BLEACHING FRONT OF VACUUM-ULTRAVIOLET BOND DAMAGE

Result to be derived

A film holds N0 absorbing bonds per volume. Photons of flux I0 enter it from time t = 0 on. With absorption cross-section s and loss yield f, the density N of intact bonds at depth x obeys

  N/N0 = e^X / (e^T + e^X − 1),  X = s N0 x,  T = f s I0 t.

At large T the depth where half the bonds are lost advances at the speed f I0/N0.

1. Premises and conventions

(a) The film fills x ≥ 0, and light enters at x = 0 and travels towards +x. All quantities depend on x and t alone.
(b) The photons have one energy. I(x,t) is their flux: number per area and time. I0 is the constant flux just inside the surface, so surface reflection is already taken off.
(c) An intact bond absorbs photons at the rate s I. Lost bonds and the rest of the film do not absorb. There is no scattering and no reflection at the back of the film.
(d) Each absorbed photon removes f bonds on average, at the place of absorption. Both f and s are positive constants. Bonds are not restored and do not move.
(e) N is a smooth mean density, N = N0 at t = 0, and N0 does not depend on x.
(f) The number of photons in transit is left out of the photon balance: at each instant the flux is the steady flux for the present N(x).
(g) The surface stays at x = 0; no material is removed.

ln is the natural logarithm. N and I are taken as continuously differentiable.

2. Balance equations

Photons. Take a slab from x to x + Δx. Per area and time, I(x) enters and I(x + Δx) leaves. By (c) the slab absorbs the integral of s N I over its thickness. By (f) the difference of the fluxes equals this integral. Divide by Δx and let Δx → 0:

  ∂I/∂x = −s N I.  (1)

Bonds. Absorptions per volume and time number s N I. By (d) each removes f bonds:

  ∂N/∂t = −f s N I.  (2)

Side conditions: I(0,t) = I0 and N(x,0) = N0.

3. Scaled form

Set n = N/N0 and i = I/I0. Since X = s N0 x, ∂/∂x = s N0 ∂/∂X. Since T = f s I0 t, ∂/∂t = f s I0 ∂/∂T. Equations (1) and (2) become

  ∂i/∂X = −n i,  (3)
  ∂n/∂T = −n i,  (4)
  i(0,T) = 1,  n(X,0) = 1.

X is the optical depth of the undamaged film down to x. T is the dose I0 t times f s.

The right sides of (3) and (4) agree, hence

  ∂n/∂T = ∂i/∂X.  (5)

4. Reduction to one ordinary equation

Define the optical depth still present above X:

  A(X,T) = ∫₀^X n(X′,T) dX′.

At fixed T, equation (3) is linear in i. With i(0,T) = 1 its solution is

  i = e^(−A).  (6)

Differentiate A with respect to T. The interval is bounded and ∂n/∂T is continuous, so the derivative may be taken under the integral. Use (5), then (6):

  ∂A/∂T = ∫₀^X (∂i/∂X′) dX′ = i(X,T) − i(0,T) = e^(−A) − 1.  (7)

At each fixed X this is an ordinary differential equation in T. Its initial value follows from n(X,0) = 1:

  A(X,0) = X.

5. Solution

Put E = e^A. Then

  ∂E/∂T = E ∂A/∂T = E (1/E − 1) = 1 − E.

This is linear. The difference E − 1 decays as e^(−T) from its initial value e^X − 1:

  E = 1 + (e^X − 1) e^(−T).  (8)

The flux is i = 1/E. Multiply numerator and denominator by e^T:

  i = e^T / (e^T + e^X − 1).  (9)

The bond density is n = ∂A/∂X = (∂E/∂X)/E. From (8), ∂E/∂X = e^X e^(−T). Therefore

  n = e^X / (e^T + e^X − 1).  (10)

Check by substitution. Write D = e^T + e^X − 1. Then

  ∂i/∂X = −e^T e^X/D² = −n i,
  ∂n/∂T = −e^X e^T/D² = −n i.

At X = 0, D = e^T and i = 1. At T = 0, D = e^X and n = 1. Both equations and both side conditions hold. Steps (6) to (10) started from an arbitrary smooth solution, so (9) and (10) are the one such solution.

In the original quantities:

  N(x,t) = N0 e^(s N0 x) / (e^(f s I0 t) + e^(s N0 x) − 1),
  I(x,t) = I0 e^(f s I0 t) / (e^(f s I0 t) + e^(s N0 x) − 1).

The values at depth x involve no condition at greater depth. The formulas therefore hold unchanged inside a film of finite thickness d, for 0 ≤ x ≤ d.

6. Start of the exposure

At the surface n = e^(−T): the bonds there see the full flux and decay exponentially.

At T = 0, equation (4) gives ∂n/∂T = −e^(−X). To first order in T,

  1 − n = T e^(−X).

The first damage follows the absorption profile of the fresh film. Its decay length is

  ℓ = 1/(s N0).

7. Position and speed of the front

Let the front be the depth at which n = 1/2. From (10), 2 e^X = e^T + e^X − 1, so

  X_h = ln(e^T − 1).  (11)

It lies inside the half-space if X_h ≥ 0, that is, if T ≥ ln 2. At T = ln 2 the surface itself has lost half its bonds.

Differentiate (11):

  dX_h/dT = e^T/(e^T − 1) = 1/(1 − e^(−T)).

Convert to depth and time. The factor is dx/dt = (f s I0)/(s N0) dX/dT = (f I0/N0) dX/dT. Hence

  dx_h/dt = v / (1 − e^(−T)),  v = f I0/N0.  (12)

At T = ln 2 the speed is 2v. It falls steadily as T grows and tends to v as T → ∞. This proves the stated front speed.

The cross-section has cancelled from v. It remains in the onset time ln 2/(f s I0) and in the length ℓ.

The position itself follows from ln(e^T − 1) = T + ln(1 − e^(−T)) and ℓT = vt:

  x_h = v t + ℓ ln(1 − e^(−T)).  (13)

The logarithm is negative and tends to zero. The front lies above the depth vt and approaches it from the surface side.

8. Shape and width

Equation (11) gives e^T − 1 = e^(X_h). Insert this in (10) and divide by e^X:

  n = 1 / (1 + e^(X_h − X)).  (14)

The density is a function of X − X_h alone. The profile keeps its shape and shifts into the film.

The depth X_q at which n = q, with 0 < q < 1, follows from (14):

  X_q = X_h + ln[q/(1 − q)].  (15)

Every level moves at the speed (12), once it has entered the film. The depth between the levels q = 1/10 and q = 9/10 is

  w = ℓ [ln 9 − ln(1/9)] = 2 ℓ ln 9.  (16)

A larger s N0 gives a narrower front.

9. Where the damage happens

In scaled units the local loss rate is r = n i = e^(X+T)/D². At fixed T,

  ∂(ln r)/∂X = 1 − 2 e^X/D = 1 − 2n.

By (14), n increases with X. For T > ln 2 the rate therefore rises with depth while n < 1/2 and falls where n > 1/2. Its maximum lies at the front, X = X_h. There n = 1/2, and D = 2(e^T − 1) gives i = e^T/[2(e^T − 1)]. The peak rate is

  r_max = e^T / [4 (e^T − 1)].

It tends to 1/4 as T → ∞. For T ≤ ln 2 we have n ≥ 1/2 throughout, and the maximum is at the surface.

Above the front there is light but few bonds; below it there are bonds but little light. For large T this is visible in the sum

  n + i = (e^X + e^T)/D = 1 + 1/D.

Since D ≥ e^T for X ≥ 0, the sum tends to 1 at all depths, and i tends to 1 − n.

10. Count of lost bonds

The number of bonds lost per area down to depth x is N0 ℓ times

  ∫₀^X (1 − n) dX′ = X − A.

With (8), A = ln(e^T + e^X − 1) − T. Hence

  X − A = T − ln[1 + (e^T − 1) e^(−X)].  (17)

The last term is the scaled dose that has passed depth X. Indeed, integrating (9) over T gives

  ∫₀^T i dT′ = ln(e^T + e^X − 1) − X = ln[1 + (e^T − 1) e^(−X)].

So lost bonds equal f times the photons that entered minus those that left, as (d) demands.

Let X → ∞ at fixed T. The last term vanishes and the loss per area is N0 ℓ T = f I0 t. This explains (12): the density at the surface is N0 e^(−T), so a shift of the profile by dx raises the loss per area by N0 (1 − e^(−T)) dx, while f I0 dt bonds per area are removed in the time dt. Thus dx/dt = (f I0/N0)/(1 − e^(−T)), which tends to v as T → ∞.

11. Variable flux

Replace the constant I0 by a continuous flux J(t) ≥ 0 and set

  T(t) = f s ∫₀^t J(t′) dt′.

Keep n(X,T) from (10) and put I = J(t) i(X,T). Attenuation (1) holds because J does not depend on x. The chain rule gives

  ∂n/∂t = f s J ∂n/∂T = −f s J i n = −f s I n,

which is (2) divided by N0. The profile depends on the dose alone: a pulsed and a steady exposure of equal dose leave the same damage. For T > 0 the speed becomes (f J/N0)/(1 − e^(−T)), and the front rests while J = 0.

12. What bleaching changes

Replace the premise that lost bonds are transparent by its opposite: each lost bond absorbs as strongly as before. Then i = e^(−X) at all times, and (4) gives

  n = exp(−T e^(−X)).

The half level now lies at X = ln(T/ln 2), and its speed in scaled units is 1/T. It slows down without limit, whereas (12) tends to a constant. The steady front is thus a consequence of the transparency of lost bonds.

13. Illustration: PMMA film under hydrogen-plasma radiation

Model system. A film of the PMMA kind, 400 nm thick, receives radiation from a hydrogen plasma for 1800 s. The irradiance just inside the surface is 10 W m⁻². All photons are taken to belong to the transition from level 2 to level 1 of atomic hydrogen. The assumed film parameters are

  N0 = 5 × 10²¹ cm⁻³,
  s = 5 × 10⁻¹⁷ cm²,
  f = 0.1.

The results are those of this model film.

Photon flux. The Bohr levels with reduced mass are −E_h/[2k²(1 + m_e/m_p)], with k the level number and E_h the Hartree energy. The photon energy is

  (3/8) E_h/(1 + m_e/m_p) = 10.20 eV.

Dividing the irradiance by it gives I0 = 6.12 × 10¹⁴ cm⁻² s⁻¹.

Scales.

  ℓ = 1/(s N0) = 40 nm,
  T = f s I0 t = 5.51,
  v = f I0/N0 = 0.122 nm s⁻¹.

Front. The half level enters the film after ln 2/(f s I0) = 227 s. At the end of the exposure, (11) puts it at

  x_h = ℓ ln(e^T − 1) = 220 nm.

Its speed (12) then exceeds v by 0.41 %. The levels n = 1/10 and n = 9/10 lie at 132 nm and 308 nm, both inside the film. Their distance is w = 176 nm.

Profile at the end of the exposure:

  depth (nm) | N/N0 | I/I0
  0 | 0.00405 | 1
  200 | 0.377 | 0.626
  400 | 0.989 | 0.0111

Count. The film has lost 1.10 × 10¹⁷ bonds per cm² by (17), out of N0 d = 2.00 × 10¹⁷ per cm².

Comparison. If lost bonds kept absorbing, the half level would lie at ℓ ln(T/ln 2) = 82.9 nm after the same exposure.

With transparent lost bonds the half level settles to a steady advance, whereas with lost bonds that keep absorbing it slows down more and more. The plot shows its depth against exposure time for both cases, from its entry into the film, at the fixed irradiance 10 W m⁻² and with N0 = 5 × 10²¹ cm⁻³, s = 5 × 10⁻¹⁷ cm² and f = 0.1. The line x = vt is the limit that the bleaching front approaches from the surface side.

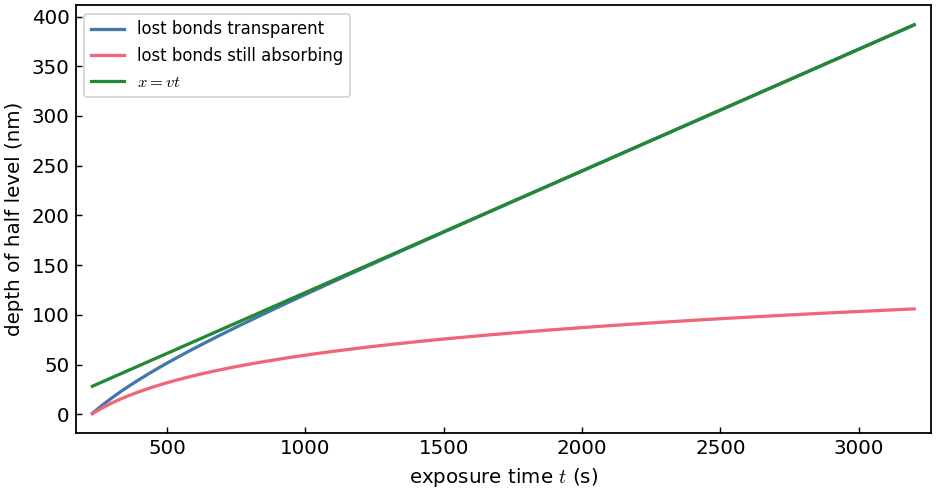

Back of the film. Setting X_h = d/ℓ in (11) gives T = ln(1 + e^(d/ℓ)). The half level reaches the back after 3270 s of exposure.